## Inferring the perturbed and two-loop Bethe logarithms of the 2S state

### The model

Take $\hbar=c=1$, an electron of mass $m$ bound to an infinitely heavy point nucleus with $Z\alpha\ll1$, and self-energy corrections without vacuum polarisation. With $L=\ln[(Z\alpha)^{-2}]$, the two-loop shift of order $(Z\alpha)^6$ is written

$$\Delta E=\left(\frac{\alpha}{\pi}\right)^2\frac{(Z\alpha)^6m}{n^3}\left[B_{63}L^3+B_{62}L^2+B_{61}L+B_{60}\right].\tag{1}$$

Measure energies in $E_Z=m(Z\alpha)^2$ and lengths in $1/(mZ\alpha)$. Then $H=p^2/2-1/r$, and the 2S state has $n=2$, $E=-1/8$ and $\phi=(8\pi)^{-1/2}(1-r/2)e^{-r/2}$. In the dipole approximation, a soft photon of energy $k<\Lambda$ shifts the level by the Bethe integral

$$\frac{2\alpha}{3\pi}(Z\alpha)^2\int_0^\Lambda kP(k)\,dk,\qquad P=\langle\phi|\mathbf p\cdot R\,\mathbf p|\phi\rangle,\qquad R=(E-H-k)^{-1}.$$

We take as a premise that a hard photon, of energy above $\epsilon=\lambda E_Z/2$ with $1\ll\Lambda\ll\lambda\ll(Z\alpha)^{-2}$, acts through the contact potential

$$\frac{\alpha}{\pi}(Z\alpha)^2\left[\frac43\ln\frac{m}{2\epsilon}+\frac{10}{9}\right]W,\qquad W=\pi\delta^3(\mathbf r),$$

where $\ln(m/2\epsilon)=L-\ln\lambda$. To first order, $W$ changes the energy by $\delta E=\pi\phi(0)^2=1/8$. The change of the wave function solves $(H-E)\delta\phi=(\delta E-W)\phi$ and is orthogonal to $\phi$. With Euler's constant $\gamma$,

$$\delta\phi=\frac{e^{-r/2}}{\sqrt{8\pi}}\left[-\frac1{2r}+\left(1-\frac r2\right)(\ln r+\gamma)-\frac34+\frac{13r}{8}-\frac{r^2}{8}\right].$$

The resolvent changes by $R(W-\delta E)R$, so

$$\delta P=2\langle\delta\phi|\mathbf p\cdot R\,\mathbf p|\phi\rangle+\langle\phi|\mathbf p\cdot R(W-\delta E)R\,\mathbf p|\phi\rangle.$$

Here $W$ drops out of the last term, because $R\,\mathbf p\,\phi$ is a P wave and vanishes at the origin. The perturbed Bethe logarithm $N$ is defined as the constant term of

$$\frac{2n^3}{3}\int_0^\Lambda k\,\delta P(k)\,dk$$

in its large-$\Lambda$ expansion in powers of $\Lambda$ and $\ln\Lambda$. One hard and one soft photon thus contribute $[\frac43(L-\ln\lambda)+\frac{10}9]N$ to the bracket in (1).

The sum of all regions cannot depend on $\lambda$, so the part with two soft photons contains $+\frac43N\ln\lambda$. The constant term of that part, expanded first for large $\lambda$ and then for large $\Lambda$, defines the two-loop Bethe logarithm $b_L$. Collecting the hard and all other remaining terms in $t_{61}$ and $t_{60}$ gives

$$B_{61}=\frac43N+t_{61},\qquad B_{60}=b_L+\frac{10}{9}N+t_{60}.\tag{2}$$

The value of $b_L$ depends on the unit of the cutoff. Writing $\epsilon=\lambda'E_Z$, so that $\lambda=2\lambda'$, turns the constant term into $b_L'=b_L+\frac43N\ln2$.

### The data

A calculation can treat $Z$ as continuous. The following values, made for this exercise, represent the bracket in (1) for 2S after subtraction of $B_{63}L^3+B_{62}L^2+t_{61}L+t_{60}$. They are taken at $Z_j=2^j$, on both sides of hydrogen.

| $j$ | −2 | −1 | 0 | 1 | 2 |
|---|---|---|---|---|---|
| $Z_j$ | 1/4 | 1/2 | 1 | 2 | 4 |
| $G_j$ | 138.02 | 115.78 | 93.45 | 71.30 | 49.05 |

Each has an independent Gaussian error of zero mean and standard deviation $\sigma$ = 0.05. Taking orders beyond $(Z\alpha)^6$ to be absent, find $N$, $b_L$ and their uncertainties.

### Inversion

By (2), the data follow a straight line,

$$G_j=b_L+Nx_j,\qquad x_j=\frac43L_j+\frac{10}9=\bar x-jd,$$

with $d=\frac83\ln2$ and the hydrogen value $\bar x$ = 14.232. Since $\sum j=0$ and $\sum j^2=10$, minimising $\chi^2=\sum_j(G_j-b_L-Nx_j)^2/\sigma^2$ gives

$$\hat N=-\frac{1}{10d}\sum_j jG_j,\qquad \hat b_L=\bar G-\bar x\hat N,\tag{3}$$

where $\bar G$ is the mean of the data. The minimum is $\chi^2$ = 2.5 for three degrees of freedom.

### Random errors

The estimates $\bar G$ and $\hat N$ are linear in the data, with variances $\sigma^2/5$ and $\sigma^2/(10d^2)$. Their covariance is proportional to $\sum j$ and vanishes. For any constant $y$ we have $\hat b_L+y\hat N=\bar G-(\bar x-y)\hat N$, and hence

$$\operatorname{Var}(\hat b_L+y\hat N)=\sigma^2\left[\frac15+\frac{(\bar x-y)^2}{10d^2}\right].\tag{4}$$

The exercise data give:

| Quantity | Estimate | Standard error |
|---|---|---|
| $N$ | 12.033 | 0.009 |
| $b_L$ | -77.73 | 0.12 |
| $b_L'$ | -66.61 | 0.12 |
| $B_{61}-t_{61}$ | 16.044 | 0.011 |
| $B_{60}-t_{60}$ | -64.36 | 0.11 |

The error of $b_L$ exceeds $\sigma$ because $b_L$ is the line extrapolated to $x=0$. The same extrapolation gives $\operatorname{Cov}(\hat N,\hat b_L)=-\bar x\sigma^2/(10d^2)$, a correlation coefficient of -0.984.

The variance (4) is smallest at $y=\bar x$, the combination that enters the hydrogen level. Inserted in (1) and divided by Planck's constant, this combination contributes 1176.8 ± 0.3 Hz. Omitting the covariance would raise the quoted error to 2.2 Hz.

Equation (4) gives the standard error of any combination $\hat b_L+y\hat N$, plotted here against $y$ for the five data with $\sigma$ = 0.05. It falls from 0.12 at $y=0$, where the combination is $\hat b_L$ alone, to $\sigma/\sqrt5$ = 0.022 at the hydrogen value $y=\bar x$, because the anticorrelated errors of $\hat b_L$ and $\hat N$ largely cancel there. With the covariance omitted, the error would instead grow steadily and reach 0.17 at the same point.

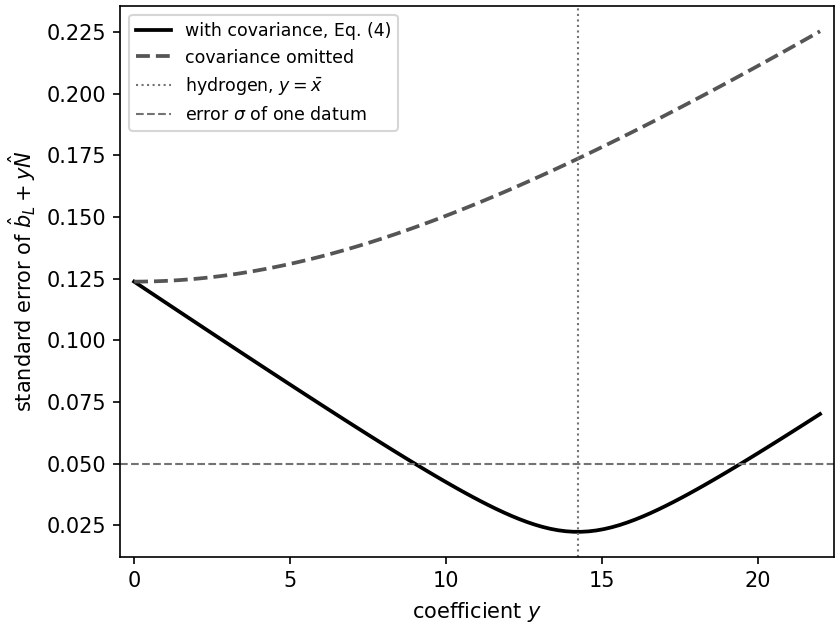

### Systematic errors

If the subtracted $t_{61}$ and $t_{60}$ are too small by $\eta_1$ and $\eta_0$, the data acquire $\eta_1L+\eta_0$. Because $L=\frac34x-\frac56$, the estimates shift by

$$\delta\hat N=\frac34\eta_1,\qquad\delta\hat b_L=\eta_0-\frac56\eta_1,$$

and $\chi^2$ is unchanged.

If instead the data contain a higher-order term $CZ\alpha$, equation (3) with $\sum Z_j=31/4$ and $\sum jZ_j=9$ gives

$$\delta\hat N=-\frac{9C\alpha}{10d},\qquad\delta\hat b_L=\frac{31}{20}C\alpha-\bar x\,\delta\hat N.$$

The part of this term that the line cannot absorb raises the expected $\chi^2$ by

$$\left(\frac{C\alpha}{\sigma}\right)^2\left[\sum Z_j^2-\frac15\Big(\sum Z_j\Big)^2-\frac1{10}\Big(\sum jZ_j\Big)^2\right]=\frac65\left(\frac{C\alpha}{\sigma}\right)^2.$$

For an assumed $C$ = 10, $\hat N$ shifts by -0.036 and $\hat b_L$ by 0.62, the latter being 5.0 standard errors. The expected $\chi^2$ rises by 2.6, about one standard deviation, $\sqrt6$, of its distribution. An acceptable $\chi^2$ is therefore compatible with a bias in $b_L$ of several standard errors, and the tabulated uncertainties are conditional on the subtraction and on the truncation at $(Z\alpha)^6$.